# The shift of united-atom levels at small internuclear distance

**Conventions.** Lengths are in bohr and energies in hartree. One nonrelativistic electron, with spin ignored, moves in the field of two fixed point nuclei of positive charges $Z_A$ and $Z_B$. They lie on the $z$ axis at $z_A$ and $z_B=z_A+R$, at distances $r_A$ and $r_B$ from the electron. With $Z=Z_A+Z_B$,

$$H=H_0+V,\qquad H_0=-\tfrac12\nabla^2-\frac Zr,\qquad V=\frac Zr-\frac{Z_A}{r_A}-\frac{Z_B}{r_B}.$$

The energy $E$ is the electronic energy, without the nuclear repulsion $Z_AZ_B/R$. The united atom $H_0$ has levels $E_n=-Z^2/(2n^2)$ and normalised orbitals $\psi_{nlm}=f_{nl}(r)Y_{lm}(\theta,\phi)$ with real $f_{nl}$. Since $V$ is axially symmetric, $m$ is conserved, and $|m|=0,1,2$ are called $\sigma,\pi,\delta$. Every order symbol refers to $R\to0$ at fixed $n$, $Z_A$ and $Z_B$.

## Problem 1. Where to put the united nucleus

Define the moments $M_L=Z_Az_A^L+Z_Bz_B^L$. Choose the origin so that $M_1=0$, and find $M_2$.

**Solution.**

*The origin is part of the perturbation.* The spectrum of $H$ does not depend on the origin, but its division into $H_0$ and $V$ does, because the united nucleus sits at $r=0$. The condition $M_1=0$ selects the centre of nuclear charge:

$$z_A=-\frac{Z_B}{Z}R,\qquad z_B=\frac{Z_A}{Z}R.$$

*Where the factor $Z_AZ_B/Z$ comes from.* It is the second moment of the nuclear charge, divided by $R^2$:

$$Q\equiv M_2=\frac{Z_AZ_B^2+Z_BZ_A^2}{Z^2}R^2=\frac{Z_AZ_B}{Z}R^2. \tag{1}$$

Both positions are proportional to $R$, so $M_L=O(R^L)$. This origin is used throughout, except in Problem 7.

## Problem 2. Counting powers of R

Expand $V$ in Legendre polynomials, including the region close to the origin. Which parts of its matrix elements within the shell $n$ reach order $R^2$?

**Solution.**

*The multipole series has an inside.* For $i=A,B$ let $s_i=|z_i|$ and let $\epsilon_i$ be the sign of $z_i$. The Laplace expansion is

$$\frac1{r_i}=\sum_{L\ge0}\epsilon_i^L\,\frac{r_<^L}{r_>^{L+1}}\,P_L(\cos\theta),$$

where $r_<$ and $r_>$ are the smaller and the larger of $r$ and $s_i$. Write $V=\sum_LV_L(r)P_L(\cos\theta)$. In each $V_L$, extend the form valid for $r>s_i$ down to the origin and add the correction that this requires:

$$V_L=-(1-\delta_{L0})\frac{M_L}{r^{L+1}}+\sum_iZ_i\epsilon_i^L\left(\frac{s_i^L}{r^{L+1}}-\frac{r^L}{s_i^{L+1}}\right)\Theta(s_i-r). \tag{2}$$

Here $\Theta$ is the unit step. Call the first part the outer term and the second the penetration term. The outer term with $L=0$ has cancelled against $Z/r$.

*The two parts can be integrated separately.* Take two orbitals with the same $n$ and $m$ and with angular momenta $l_1$ and $l_2$, and put $k=l_1+l_2$. The angular integral of $P_L$ vanishes unless $|l_1-l_2|\le L\le k$ and $k-L$ is even. Near the origin $f_{nl_1}f_{nl_2}=c\,r^k[1+O(r)]$ with a constant $c$. The radial integrand of the outer term therefore starts as $r^{k-L+1}$, which is integrable because $L\le k$. The outer term contributes $M_L$ times a number independent of $R$.

*The size of the penetration term.* Its leading part follows from

$$\int_0^s r^{k+2}\left(\frac{s^L}{r^{L+1}}-\frac{r^L}{s^{L+1}}\right)dr=\frac{(2L+1)\,s^{k+2}}{(k-L+2)(k+L+3)}, \tag{3}$$

so it is $O(R^{k+2})$.

*Two candidates remain.* The outer term with $L=1$ vanishes because $M_1=0$, and those with $L\ge3$ are $O(R^3)$. Penetration terms with $k\ge1$ are $O(R^3)$ as well. Order $R^2$ is reached by the penetration term with $k=0$ and by the outer quadrupole term $-QP_2(\cos\theta)/r^3$.

## Problem 3. The s levels

Find the leading term of $\langle V\rangle$ for an $ns$ orbital and explain its sign.

**Solution.**

*A spherical density sees $V_0$ alone.* Here $k=L=0$, the integral (3) equals $s^2/6$, and $c=f_{n0}(0)^2=4\pi|\psi(0)|^2$. Summing over the nuclei with $\sum_iZ_is_i^2=Q$ gives

$$\langle V\rangle_{ns}=\frac{2\pi}{3}\,\frac{Z_AZ_B}{Z}\,R^2\,|\psi(0)|^2+O(R^3). \tag{4}$$

*Why the sign is positive.* Averaging over directions spreads nucleus $i$ over a sphere of radius $s_i$. Outside that sphere the electron has the same potential energy as with the charge at the centre. Inside, it has the constant value $-Z_i/s_i$, which lies above $-Z_i/r$. An excess of order $1/R$ in a volume of order $R^3$ gives the power $R^2$.

*No product of zero and infinity occurs.* For an $s$ orbital $\langle P_2\rangle=0$, while $\langle r^{-3}\rangle$ diverges. The complete function $V_2$ in (2), however, is proportional to $r^2$ near the origin. Its radial integral is finite, and the angular factor makes its contribution zero.

## Problem 4. The levels with l > 0

Find the leading term of $\langle V\rangle$ for $l\ge1$, and compare $p\sigma$ with $p\pi$.

**Solution.**

*Why $r^{-3}$ may be averaged down to the origin.* Now $k=2l\ge2$, so by (3) the penetration terms are $O(R^4)$. Odd $L$ drop out of a diagonal element, and outer terms with $L\ge4$ are $O(R^4)$. What remains is $-Q\langle r^{-3}\rangle\langle P_2\rangle$.

*The angular average.* The spherical harmonics obey

$$\cos\theta\,Y_{lm}=a_{l+1}Y_{l+1,m}+a_lY_{l-1,m},\qquad a_l^2=\frac{l^2-m^2}{4l^2-1}.$$

The squared norm of this equation is $\langle\cos^2\theta\rangle=a_{l+1}^2+a_l^2$. Hence

$$\langle P_2\rangle=\frac{3(a_{l+1}^2+a_l^2)-1}{2}=\frac{l(l+1)-3m^2}{(2l-1)(2l+3)},$$

and

$$\langle V\rangle_{nlm}=-\frac{Z_AZ_B}{Z}\,R^2\,\langle r^{-3}\rangle\,\frac{l(l+1)-3m^2}{(2l-1)(2l+3)}+O(R^4). \tag{5}$$

*Reading the sign.* The potential energy $-QP_2/r^3$ is negative along the axis and positive in the plane $z=0$. A $p\sigma$ orbital has $\langle P_2\rangle=2/5$, so its average is negative. A $p\pi$ orbital has $\langle P_2\rangle=-1/5$, so its average is positive and half as large.

## Problem 5. The degeneracy of the shell

Orbitals with the same $n$ and $m$ but different $l$ are degenerate, so the first-order shifts are the eigenvalues of a matrix. Show that this matrix is diagonal at order $R^2$, and evaluate $|\psi(0)|^2$ and $\langle r^{-3}\rangle$.

**Solution.**

*What has to vanish.* By Problem 2, an off-diagonal element of order $R^2$ must come from $-QP_2/r^3$. Its angular factor connects $l$ with $l+2$, for example $3s$ with $3d\sigma$. The task is to show that the radial factor is zero.

*Two identities from the radial equation.* Put $u=rf_{nl_1}$, $w=rf_{nl_2}$, $\lambda_j=l_j(l_j+1)$ and $\kappa=\lambda_2-\lambda_1$. Then $u''=Fu$ and $w''=Gw$, with

$$F=\frac{\lambda_1}{r^2}-\frac{2Z}{r}-2E_n,\qquad G=F+\frac{\kappa}{r^2}.$$

Define $y=uw$, $W=uw'-u'w$ and $J_\nu=\int_0^\infty y\,r^{-\nu}dr$. The equal energies cancel in $W'=\kappa y/r^2$. Since $W$ vanishes at both ends of the range,

$$\kappa J_2=0. \tag{6}$$

Next, $y''=(F+G)y+2u'w'$. Differentiate once more and use $2uw'=y'+W$ and $2u'w=y'-W$:

$$y'''=(F+G)'y+2(F+G)y'-\frac{\kappa W}{r^2}.$$

Integrate from $0$ to $\infty$. The left side gives $-y''(0)$. On the right, integrate the last two terms by parts; the boundary terms $(F+G)y$ and $W/r$ vanish. The first two terms then combine to $-\int(F+G)'y\,dr=2(\lambda_1+\lambda_2)J_3-4ZJ_2$, and the last becomes $-\kappa^2J_3$. Thus

$$4ZJ_2=y''(0)+\left[2(\lambda_1+\lambda_2)-\kappa^2\right]J_3. \tag{7}$$

For $l_1=l_2=0$ the $J_3$ term is absent and $y''(0)=2f_{n0}(0)^2$. In all other cases $y''(0)=0$, because $y$ starts as $r^{k+2}$.

*The off-diagonal element.* For $l_1=l$ and $l_2=l+2$, equation (6) gives $J_2=0$. The bracket in (7) equals $-12(l+1)(l+2)$, which is not zero, so $J_3=0$. The matrix of $V$ within the shell is diagonal up to terms of order $R^3$.

*The diagonal elements come from the same identity.* Treat $l$ as a continuous parameter of the radial equation at a fixed number $n-l-1$ of nodes. The Hellmann–Feynman theorem gives $(l+\frac12)\langle r^{-2}\rangle=\partial E_n/\partial l=Z^2/n^3$. Inserting this value of $J_2$ in (7) with $l_1=l_2=l$ yields

$$|\psi_{n00}(0)|^2=\frac{Z^3}{\pi n^3},\qquad \langle r^{-3}\rangle=\frac{Z^3}{n^3\,l(l+\frac12)(l+1)}\quad(l\ge1). \tag{8}$$

## Problem 6. Why first order suffices

Near the nuclei $V$ is of order $1/R$ and grows as $R\to0$. Show that coupling to states outside the shell, the continuum included, nevertheless changes the energies by $O(R^3)$.

**Solution.**

*Measure $V$ by integrals.* The perturbation scales as $V(\mathbf r)=R^{-1}v(\mathbf r/R)$, with a function $v(\boldsymbol\rho)$ independent of $R$. This function has three Coulomb singularities, and it decays as $\rho^{-3}$ because $M_1=0$. Consequently

$$\|V\|_q\equiv\left(\int|V|^q\,d^3r\right)^{1/q}=R^{3/q-1}\|v\|_q$$

is finite for $1<q<3$. In particular, $\|V\|_{3/2}=O(R)$ and $\|V\|_{6/5}=O(R^{3/2})$.

*Two bounds.* For functions with square-integrable gradient define $\|\chi\|_H^2=\int(|\nabla\chi|^2+|\chi|^2)\,d^3r$. Sobolev's inequality in three dimensions bounds $\|\chi\|_6$ by a constant times $\|\chi\|_H$. Any normalised orbital $\psi$ of the shell is a bounded function. Hölder's inequality, with $\frac23+\frac16+\frac16=1$ and with $\frac56+\frac16=1$, then gives

$$|\langle\chi_1|V|\chi_2\rangle|\le KR\,\|\chi_1\|_H\|\chi_2\|_H,\qquad |\langle\chi|V|\psi\rangle|\le KR^{3/2}\|\chi\|_H, \tag{9}$$

where $K$ is independent of $R$.

*Eliminate the other states.* Write an eigenfunction as $\psi+\chi$, with $\psi$ in the shell and $\chi$ orthogonal to it. If $\Pi$ projects onto the orthogonal complement of the shell,

$$\Pi(H_0+V-E)\chi=-\Pi V\psi.$$

For $E$ near $E_n$, the rest of the spectrum of $H_0$ stays a finite distance away. Moreover, the expectation value of $H_0$ plus a sufficiently large constant is bounded above and below by positive multiples of $\|\chi\|_H^2$. The solution of $\Pi(H_0-E)\chi=\Pi g$ therefore has a norm $\|\chi\|_H$ no larger than a constant times the supremum of $|\langle\chi_1|g\rangle|$ over $\|\chi_1\|_H=1$.

By the first bound in (9), adding $V$ changes this operator by a relative amount $O(R)$. The Neumann series for the inverse converges at small $R$, and the estimate survives. With $g=-V\psi$, the second bound gives $\|\chi\|_H=O(R^{3/2})$.

*The effect on the shell.* The function $\chi$ acts back through the elements $\langle\psi_{nlm}|V|\chi\rangle$, which by the second bound are $O(R^{3/2}\cdot R^{3/2})=O(R^3)$. Eliminating $\chi$ thus adds a Hermitian matrix of order $R^3$ to the matrix of Problem 5. By Weyl's inequality, this addition and the off-diagonal elements move the eigenvalues by $O(R^3)$. The $R^2$ terms in (4) and (5) are therefore those of the levels themselves.

## Problem 7. What fails at another origin

Put a single nucleus of charge $Z$ at $z=d$ and keep $H_0$ centred at the origin. By translation invariance the $1s$ level cannot shift. Reconcile this with Problem 3.

**Solution.**

*First order gives a false shift.* The derivation of (4) used $V_0$ alone, so it holds with $Q$ replaced by $Zd^2$. With (8), the leading term of $\langle V\rangle$ is $+\frac23Z^4d^2$.

*The dipole takes it back.* Now $M_1=Zd$, and (2) contains the outer term $V_d=-Zd\cos\theta/r^2$. Differentiating $(H_0-E_1)\psi=0$ with respect to $z$ shows that $\chi=-d\,\partial\psi/\partial z$ solves the first-order equation $(H_0-E_1)\chi=-V_d\psi$. For $\psi\propto e^{-Zr}$ this is $\chi=Zd\cos\theta\,\psi$. With $\langle r^{-2}\rangle=2Z^2$, the second-order energy of the dipole term is

$$\langle\psi|V_d|\chi\rangle=-Z^2d^2\langle\cos^2\theta\rangle\langle r^{-2}\rangle=-\tfrac23Z^4d^2.$$

The two contributions cancel.

*The step of Problem 6 that is lost.* With $M_1\ne0$, the function $v$ decays as $\rho^{-2}$ and $\|v\|_{6/5}$ diverges. Second order can then contribute at the same power as first order, as it does here. Placing the origin at the centre of nuclear charge removes this contribution.

## Problem 8. The assembled result

Express the levels through order $R^2$ in terms of charges and quantum numbers.

**Solution.**

*One prefactor serves all levels.* Inserting (8) in (4) and (5), and using Problems 5 and 6, gives

$$E_{nlm}=-\frac{Z^2}{2n^2}+C_{lm}\,\frac{Z_AZ_BZ^2}{n^3}\,R^2+O(R^3), \tag{10}$$

$$C_{00}=\frac23,\qquad C_{lm}=-\frac{2\,[\,l(l+1)-3m^2\,]}{l(l+1)(2l-1)(2l+1)(2l+3)}\quad(l\ge1).$$

The premises are one nonrelativistic electron, fixed point nuclei, and $R\to0$ at fixed $n$ and charges.

| Level | $s\sigma$ | $p\sigma$ | $p\pi$ | $d\sigma$ | $d\pi$ | $d\delta$ |
|---|---|---|---|---|---|---|
| $C_{lm}$ | $2/3$ | $-2/15$ | $1/15$ | $-2/105$ | $-1/105$ | $2/105$ |

*The directions.* As the nuclei begin to separate, $s$ levels rise, $p\sigma$ falls and $p\pi$ rises.

*The centre of a subshell stays put.* Since $\sum_{m=-l}^{l}m^2=l(l+1)(2l+1)/3$, the $R^2$ shifts of a subshell with $l\ge1$ sum to zero. The fall of the one $p\sigma$ orbital balances the rise of the two $p\pi$ orbitals.

## Problem 9. The 2pσu level of H₂⁺

(a) Find the $2p\sigma_u$ energy of $\mathrm H_2^+$ through order $R^2$, and its position within the shell $n=2$. (b) Check the coefficient by a calculation that uses no multipole expansion.

**Solution.**

*(a) The label.* Here $Z_A=Z_B=1$, so $Z=2$, the origin is the midpoint, and (1) gives $Q=R^2/2$. Inversion is a symmetry, and an orbital of angular momentum $l$ has parity $(-1)^l$. The orbital $2p$ with $m=0$ is thus of type $\sigma_u$:

$$\psi=\frac{z\,e^{-r}}{\sqrt\pi},\qquad f_{21}=\frac{2}{\sqrt3}\,r\,e^{-r},\qquad E_2=-\frac12.$$

*The three factors.* The radial average is $\langle r^{-3}\rangle=\frac43\int_0^\infty re^{-2r}dr=\frac13$, in agreement with (8), and $\langle P_2\rangle=\frac25$. The shift (5) is $-\frac{R^2}{2}\cdot\frac13\cdot\frac25$, so

$$E(2p\sigma_u)=-\frac12-\frac{R^2}{15}+O(R^3). \tag{11}$$

*The neighbours.* Equation (10) gives the shifts $+R^2/30$ for $2p\pi_u$ and $+R^2/3$ for $2s\sigma_g$. At small $R$ the order is therefore $2p\sigma_u<2p\pi_u<2s\sigma_g$. The leading term of the $\sigma$–$\pi$ splitting is $R^2/10$ hartree, which at $R=$ 0.2 bohr amounts to 0.109 eV.

*(b) A trial function that follows the nuclei.* Use the coordinates $\xi=(r_A+r_B)/R\ge1$ and $\eta=(r_A-r_B)/R$, with $-1\le\eta\le1$, and take

$$\varphi=\xi\eta\,e^{-R\xi/2}=\frac{2z}{R}\,e^{-(r_A+r_B)/2}.$$

Apart from normalisation, this tends to $ze^{-r}$ as $R\to0$. The volume element is proportional to $(\xi^2-\eta^2)\,d\xi\,d\eta$. The potential energy is $-4\xi/[R(\xi^2-\eta^2)]$, and

$$|\nabla\varphi|^2=\frac{4}{R^2}\,\frac{(\xi^2-1)(\partial_\xi\varphi)^2+(1-\eta^2)(\partial_\eta\varphi)^2}{\xi^2-\eta^2}.$$

The expectation value of $H$ is therefore $E_t=(2T/R^2-4U/R)/N$, where

$$T=\iint\left[(\xi^2-1)(\partial_\xi\varphi)^2+(1-\eta^2)(\partial_\eta\varphi)^2\right]d\xi\,d\eta=\frac{e^{-R}}{3R^3}\,(12+12R+5R^2+R^3),$$

$$U=\iint\xi\varphi^2\,d\xi\,d\eta=\frac{2e^{-R}}{3R^4}\,(6+6R+3R^2+R^3),$$

$$N=\iint(\xi^2-\eta^2)\varphi^2\,d\xi\,d\eta=\frac{4e^{-R}}{15R^5}\,(60+60R+27R^2+7R^3+R^4).$$

Combining them gives

$$E_t=-\frac12-\frac{R^2\,(8+8R-R^2)}{2\,(60+60R+27R^2+7R^3+R^4)}=-\frac12-\frac{R^2}{15}+O(R^4). \tag{12}$$

*What the comparison shows.* The function $\varphi$ is odd and has $m=0$. The shell $n=1$ contains no odd orbital, so $2p\sigma_u$ is the lowest level of this symmetry, and the variational principle makes $E_t$ an upper bound to it.

| $R$ (bohr) | $-R^2/15$ (hartree) | $E_t+\frac12$ (hartree) | Third column divided by second |
|---|---|---|---|
| 0.4 | −0.01067 | −0.009947 | 0.9325 |
| 0.2 | −0.002667 | −0.002614 | 0.9803 |
| 0.1 | −6.667 × 10⁻⁴ | −6.631 × 10⁻⁴ | 0.9947 |
| 0.05 | −1.667 × 10⁻⁴ | −1.664 × 10⁻⁴ | 0.9986 |

The ratio rises towards one as $R$ decreases. The bound (12) and the perturbation result (11) agree through order $R^2$, where both give $-\frac12-\frac{R^2}{15}$ hartree for the $2p\sigma_u$ level.

As $R$ grows from zero at fixed $Z_A=Z_B=1$, the leading terms plotted in the figure split the $2p$ level, with $2p\sigma_u$ falling twice as fast as $2p\pi_u$ rises. The shift $E_t+\frac12$ from the bound (12) follows the parabola $-R^2/15$ at small $R$ and then departs from it upwards. At $R=$ 0.4 bohr it still amounts to a fraction 0.93 of the leading term.

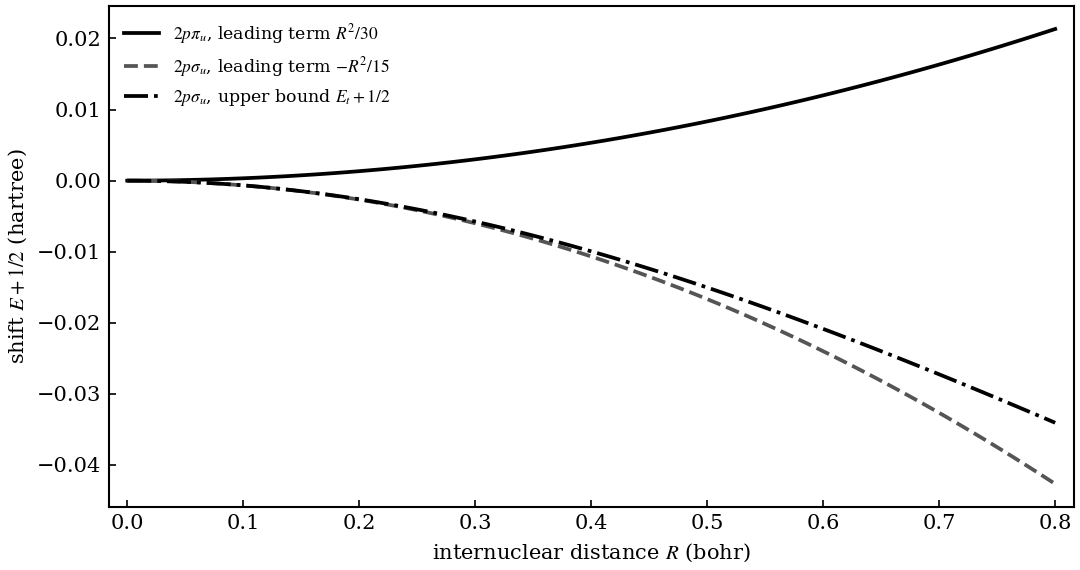

